# When does slope-dependent growth matter?

**Problem.** A model surface starts as $h_0=A\cos qx$ with a period of 16 nm. It grows without noise by the Kardar-Parisi-Zhang equation, $\partial_t h=\nu\nabla^2h+\tfrac{\lambda}{2}|\nabla h|^2$, with $\nu=0.8$ nm²/s and $\lambda=1.2$ nm/s. Heights are measured from the initial mean level, with uniform growth removed. Dropping the $\lambda$ term leaves an average over free diffusion paths; letting $\nu\to0$ leaves an envelope of parabolic caps. Allow an error of $0.1A$ at $x=0$.

(a) How large is the nonlinear effect at the black dot?
(b) For which amplitudes is it negligible at all times?
(c) For which is smoothing negligible at all times?

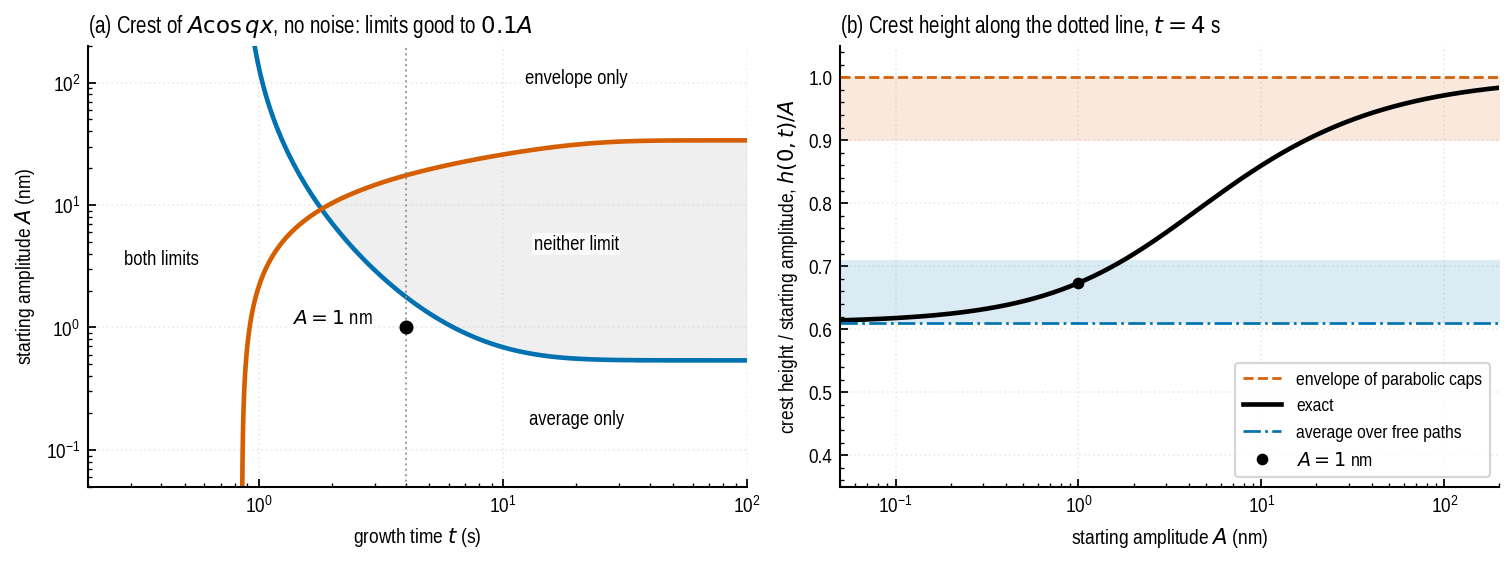

**Solution.**

**(a)** In panel (b), the dot lies at 0.67 and the dash-dotted line at 0.61. With $A=1$ nm, smoothing alone would lower the crest by 0.39 nm; the nonlinearity gives back 0.06 nm, about 15% of that.

**(b)** The worst case is late time, where the blue line in panel (a) runs flat. With $a=\lambda/2\nu=0.75$ nm⁻¹, $e^{ah}$ obeys plain diffusion, so it ends up uniform at its initial spatial mean. For small $aA$ that mean is $1+(aA)^2/4$, hence

$$\frac{h}{A}\approx\frac{aA}{4}.$$

The free-path average tends to zero, so this lift is the whole error. Setting it to 0.1 gives $aA=0.4$, or $A\approx0.53$ nm, in line with the blue plateau. The dot lies above that level: follow its height to the right to find when the average fails.

**(c)** For large $aA$ the same mean is about $e^{aA}/\sqrt{2\pi aA}$, so

$$\frac{h}{A}\approx1-\frac{\ln(2\pi aA)}{2aA}.$$

Read $A$ from the flat end of the orange line and insert it: the loss comes out as 0.10. Smoothing is negligible above this amplitude.

**Scale.** The control number is $aA$, but $aA\gg1$ must be taken seriously: the two plateaus stand nearly two decades apart, and between them both effects count at late times.